KLEIN TRANSFORMATION AND THE TRACE OVER A MIXED BOSE-FERMI FOCK SPACE

A neutral ytterbium atom of mass number A₀ contains 70 protons, 70 electrons and A₀ − 70 neutrons, hence 70 + A₀ spin-1/2 fermions. For Yb-173 this number is 243, which is odd. For Yb-174 it is 244, which is even. Exchanging two identical atoms exchanges all their constituents, one factor −1 for each. Yb-173 atoms are therefore fermions and Yb-174 atoms are bosons.

An odd number of spins 1/2 gives Yb-173 a half-odd-integer total angular momentum, so it has at least two internal states. Call two of them c and d. The text answers two questions. How are the operators of c and d made to anticommute with each other? What is the trace over a Fock space that holds both isotopes?

Cover the lines after each "Predict" and write down your own answer before you read on.

1. PREMISES AND CONVENTIONS

Write [X, Y] = XY − YX and [X, Y]₊ = XY + YX. All mode sets are finite. The dagger is the adjoint, and |0⟩ is the state that every annihilation operator sends to zero.

(a) Within each fermion species,
[cᵢ, cⱼ]₊ = 0, [cᵢ, cⱼ†]₊ = δᵢⱼ,
[dᵢ, dⱼ]₊ = 0, [dᵢ, dⱼ†]₊ = δᵢⱼ.

(b) Between the species, operators commute at first:
[cᵢ, dⱼ] = 0, [cᵢ, dⱼ†] = 0, together with the adjoint relations.
This is the result of forming the tensor product of two separate Fock spaces and letting each operator act on its own factor.

(c) The M boson modes obey [bᵢ, bⱼ] = 0 and [bᵢ, bⱼ†] = δᵢⱼ. Boson operators commute with all fermion operators.

2. THE SIGN OPERATOR

Let N_c = Σⱼ cⱼ†cⱼ and P = (−1)^N_c. The eigenvalues of N_c are integers, so P has eigenvalues ±1. Hence P† = P and P² = 1.

Predict: does cᵢ commute or anticommute with P?

First compute one commutator, using (a):
[cⱼ†cⱼ, cᵢ] = cⱼ†cⱼcᵢ − cᵢcⱼ†cⱼ
= −cⱼ†cᵢcⱼ − cᵢcⱼ†cⱼ
= −[cᵢ, cⱼ†]₊ cⱼ
= −δᵢⱼ cⱼ.

Summing over j gives [N_c, cᵢ] = −cᵢ, so cᵢ lowers N_c by one and reverses the value of P. Therefore
P cᵢ = −cᵢ P, and by taking the adjoint, P cᵢ† = −cᵢ† P.

By (b), dⱼ and dⱼ† commute with N_c, and so with P.

3. THE KLEIN TRANSFORMATION

Define
dⱼ′ = P dⱼ, so that dⱼ′† = dⱼ†P = P dⱼ†.

Predict: what happens when cᵢ is moved past dⱼ′?

It passes P with a minus sign and dⱼ without one:
cᵢdⱼ′ = cᵢP dⱼ = −P cᵢdⱼ = −P dⱼcᵢ = −dⱼ′cᵢ.

The same steps with cᵢ† in place of cᵢ, followed by adjoints, cover the remaining pairs. Thus
[cᵢ, dⱼ′]₊ = 0 and [cᵢ†, dⱼ′]₊ = 0.

The relations inside species d must survive as well. Since P commutes with every d operator,
dᵢ′dⱼ′† = P dᵢ P dⱼ† = P² dᵢdⱼ† = dᵢdⱼ†.
The opposite order and the product dᵢ′dⱼ′ work in the same way. Hence
[dᵢ′, dⱼ′†]₊ = δᵢⱼ and [dᵢ′, dⱼ′]₊ = 0.

The c and d′ operators together form one set of mutually anticommuting fermion modes. The map is undone by dⱼ = P dⱼ′, because P² = 1.

4. WHICH OPERATORS STAY UNCHANGED

Take a product of c and d letters that is even in each species. Premise (b) lets us group it as CD, with all c letters in C and all d letters in D. Let D contain 2r letters.

Predict: what does D become when every d is replaced by d′?

Each letter contributes one P, and every P commutes with every d letter. So
D′ = P²ʳ D = D, and CD′ = CD.

Sums of such grouped products are unchanged too. Examples are the number operators, hopping within a species, and the density-density interaction:
dᵢ′†dⱼ′ = dᵢ†dⱼ,
cᵢ†cᵢ dⱼ′†dⱼ′ = cᵢ†cᵢ dⱼ†dⱼ.

The grouping must come before the replacement. An interleaved product shows why:
cᵢ†dⱼ′†cᵢdⱼ′ = cᵢ†P dⱼ†cᵢP dⱼ = cᵢ†(P cᵢP) dⱼ†dⱼ = −cᵢ†cᵢ dⱼ†dⱼ,
whereas the unprimed product is
cᵢ†dⱼ†cᵢdⱼ = +cᵢ†cᵢ dⱼ†dⱼ.
The letters stand in the same order in both products, so replacing d by d′ before grouping reverses the sign of this operator.

A product that is odd in each species can keep a sign. We have c₁†d₁′ = c₁†P d₁. On a state with c₁ empty, c₂ and d₁ occupied and all other modes empty, P equals −1, and the result is the negative of that of c₁†d₁.

5. WHY THE ANTICOMMUTING FORM IS USED BELOW

Suppose a coupling turns c into d. Its eigenmodes are superpositions f = u cᵢ + v dⱼ′ with |u|² + |v|² = 1.

Predict: is f again a fermion mode?

The squares of cᵢ and dⱼ′ vanish, and the cross terms cancel:
f² = uv [cᵢ, dⱼ′]₊ = 0,
[f, f†]₊ = |u|² + |v|² = 1.
So f is a fermion mode.

With the original dⱼ, the same superposition would give f² = 2uv cᵢdⱼ, which is nonzero when uv ≠ 0. We therefore collect the c and d′ operators into one list f₁, …, f_K. A string of d′† operators on |0⟩, with c† operators among them, equals the corresponding string of d† and c† up to sign. The new operators therefore generate the same Fock space.

6. LIFTING A ONE-PARTICLE MATRIX

For a column v define b†(v) = Σₖ vₖbₖ†. For an M × M matrix A, let Γ_b(A) act on every particle at once:
Γ_b(A) b†(v₁)…b†(vₙ)|0⟩ = b†(Av₁)…b†(Avₙ)|0⟩, with Γ_b(A)|0⟩ = |0⟩.

This is the n-fold tensor power of A restricted to symmetric states, so it is well defined. For a K × K matrix B, define Γ_f(B) in the same way with f† and antisymmetric states. Both maps obey Γ(XY) = Γ(X)Γ(Y).

These operators include thermal factors. Let H = Σₖₗ hₖₗ fₖ†fₗ. For bosons and fermions alike,
[fₖ†fₗ, fₘ†] = δₗₘ fₖ†,
so [H, f†(v)] = f†(hv).

Predict: what is L(s, v) = e^(−sH) f†(v) e^(sH)?

Differentiate with respect to s:
∂L(s, v)/∂s = −e^(−sH)[H, f†(v)]e^(sH) = −L(s, hv), with L(0, v) = f†(v).
This linear equation has the unique solution
L(s, v) = f†(e^(−sh)v).
Since H|0⟩ = 0, moving e^(−sH) through a string of creation operators gives
e^(−sH) = Γ(e^(−sh)).
In each sector of fixed particle number all these operators are finite matrices.

7. THE DIAGONAL ELEMENTS

We want
Z(x, y) = Tr[x^N_b Γ_b(A) y^N_f Γ_f(B)],
where N_b and N_f are the total boson and fermion numbers. The trace is taken in each finite sector (N_b, N_f), and the sector traces are then added.

The matrix A need not be diagonalisable. By Schur's theorem A = U T U†, where U is unitary and T is upper triangular, with the eigenvalues α₁, …, α_M of A on its diagonal. Then
Γ_b(A) = Γ_b(U) Γ_b(T) Γ_b(U)⁻¹,
and in each sector A and T give the same trace.

Apply Γ_b(T) to an occupation state |n₁, …, n_M⟩. Each bₖ† is replaced by Σ Tᵢₖbᵢ†, summed over i ≤ k.

Predict: which terms lead back to the same occupation state?

Consider the weight w = Σₖ k nₖ. A term that moves some particle to a lower index reduces w, and no term raises it. A term with reduced w is orthogonal to the initial state. What remains is the term in which every particle keeps its index:
⟨n|Γ_b(T)|n⟩ = α₁^n₁ α₂^n₂ … α_M^n_M.

The argument did not use the statistics. For fermions it gives the same product with the eigenvalues λ₁, …, λ_K of B and with each nₖ equal to 0 or 1.

8. SUMMING OVER OCCUPATIONS

Boson and fermion occupations are independent, so the trace factorises.

Predict: what does one mode of each kind contribute?

One boson mode gives a geometric series:
1 + xαₖ + (xαₖ)² + … = 1/(1 − xαₖ), for |xαₖ| < 1.
One fermion mode gives two terms: 1 + yλₖ.

If |xαₖ| < 1 for every k, the combined series converges absolutely and may be summed in any order. The product over modes is a product over eigenvalues, which is a determinant:

Z(x, y) = Πₖ(1 + yλₖ) / Πₖ(1 − xαₖ) = det(1 + yB) / det(1 − xA).

Two low orders provide a check. The y² term for K = 2 is y² det B, because the single two-fermion state is multiplied by det B. The x² term of 1/det(1 − xA) is x²[(tr A)² + tr A²]/2, which is the trace of A ⊗ A times the symmetrising projector (1 + exchange)/2.

9. THE SUPERTRACE

The supertrace weights each state by its fermion parity:
S(x, y) = Tr[(−1)^N_f x^N_b Γ_b(A) y^N_f Γ_f(B)].

Predict: how does S follow from Z without a new sum?

The parity factor combines with y^N_f to give (−y)^N_f. Hence

S(x, y) = Z(x, −y) = det(1 − yB) / det(1 − xA).

Suppose now that xA and yB have the same nonzero eigenvalues, counted with multiplicity. Zero eigenvalues contribute factors 1. Numerator and denominator are then equal, and S = 1.

The fugacities x and y belong to the condition. Equal spectra of A and B suffice when x = y.

The cancellation takes place in each sector of total number N = N_b + N_f. To see this, replace xA by z xA and yB by z yB with |z| ≤ 1. The spectra still coincide, so S = 1 for every such z. As a power series in z, S has the supertrace over the N-particle sector as its coefficient of z^N. That coefficient is 1 for N = 0 and 0 for N ≥ 1. The vacuum alone supplies the result.

For two common eigenvalues p and q, the N = 2 sector reads
(p² + pq + q²) − (p + q)(p + q) + pq = 0,
where the three parts come from two bosons, one atom of each kind, and two fermions.

10. THERMAL MEANING

Let the atoms be noninteracting and in equilibrium at temperature T, with a common chemical potential μ. Put
x = y = e^(μ/k_BT), A = e^(−h_b/k_BT), B = e^(−h_f/k_BT),
where h_b and h_f are the one-particle Hamiltonians. Then Z is the grand partition function. The convergence condition says that every boson level lies above μ.

Predict: which measurable mean value is S/Z?

It is the thermal mean of the fermion parity:
⟨(−1)^N_f⟩ = S/Z = det(1 − yB)/det(1 + yB).
When the two one-particle spectra coincide, S = 1, and this mean equals 1/Z. The probability of finding an even number of fermions is then (1 + 1/Z)/2.

11. NUMERICAL ILLUSTRATION: YTTERBIUM IN AN OPTICAL LATTICE

Consider a model with M = K = 2.

Bosons: Yb-174 atoms occupy one state in each of two neighbouring wells. They tunnel between them with matrix element −J, where J/h is assumed to be 400 s⁻¹ and h is Planck's constant.

Fermions: Yb-173 atoms occupy one motional state of a third well, in internal states c and d. A coherent coupling is described by
H_f = −W(c†d′ + d′†c),
and W = J is assumed at first.

The mean level of each pair is set to zero, and interactions are left out. The temperature is 5 × 10⁻⁸ K. The common chemical potential is assumed to be μ = −h × 1000 s⁻¹.

With a single c mode, c† gives zero unless that mode is empty, and there P = 1. So c†d′ = c†d in this model. The primed form makes the eigenmodes (c ± d′)/√2 proper fermion modes.

Predict: do tunnelling between wells and coupling between internal states give different spectra?

Both one-particle matrices have zeros on the diagonal and −J off it, so both have the levels −J and +J. The lower level lies above μ, and the boson series converges. Define
q₁ = exp[(μ + J)/k_BT] = 0.562,
q₂ = exp[(μ − J)/k_BT] = 0.261.

These are the eigenvalues of both xA and yB. The two factors of the partition function are
bosons: 1/[(1 − q₁)(1 − q₂)] = 3.09,
fermions: (1 + q₁)(1 + q₂) = 1.97.

Their product is Z = 6.09. The supertrace is
S = (1 − q₁)(1 − q₂)/[(1 − q₁)(1 − q₂)] = 1.
The mean fermion parity is 1/Z = 0.164, and the probability of an even number of Yb-173 atoms is 0.582.

Predict: what changes if the internal coupling alone is made stronger?

Let W/h be assumed to be 500 s⁻¹, with all other values kept. The fermion levels become ±W, and the eigenvalues of yB become
r₁ = exp[(μ + W)/k_BT] = 0.619,
r₂ = exp[(μ − W)/k_BT] = 0.237.
The spectra no longer coincide, and
S = (1 − r₁)(1 − r₂)/[(1 − q₁)(1 − q₂)] = 0.899.
The supertrace has dropped below 1 through the mismatch between the two spectra.

The plot below shows S as a function of W/h, with J/h = 400 s⁻¹, μ/h = −1000 s⁻¹ and T = 5 × 10⁻⁸ K held fixed. The supertrace lies above 1 for W < J, passes through 1 at W = J, where the spectra coincide, and falls below 1 for stronger coupling. It reaches zero at W = −μ, where r₁ = 1.

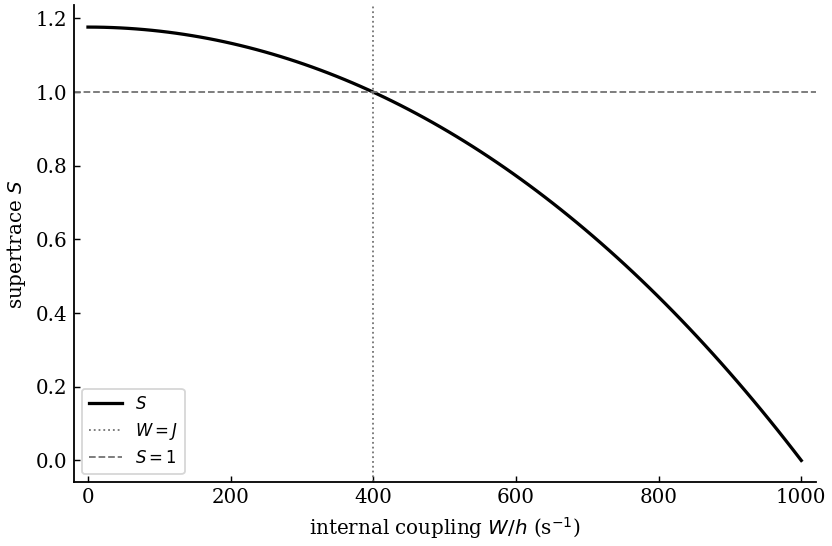

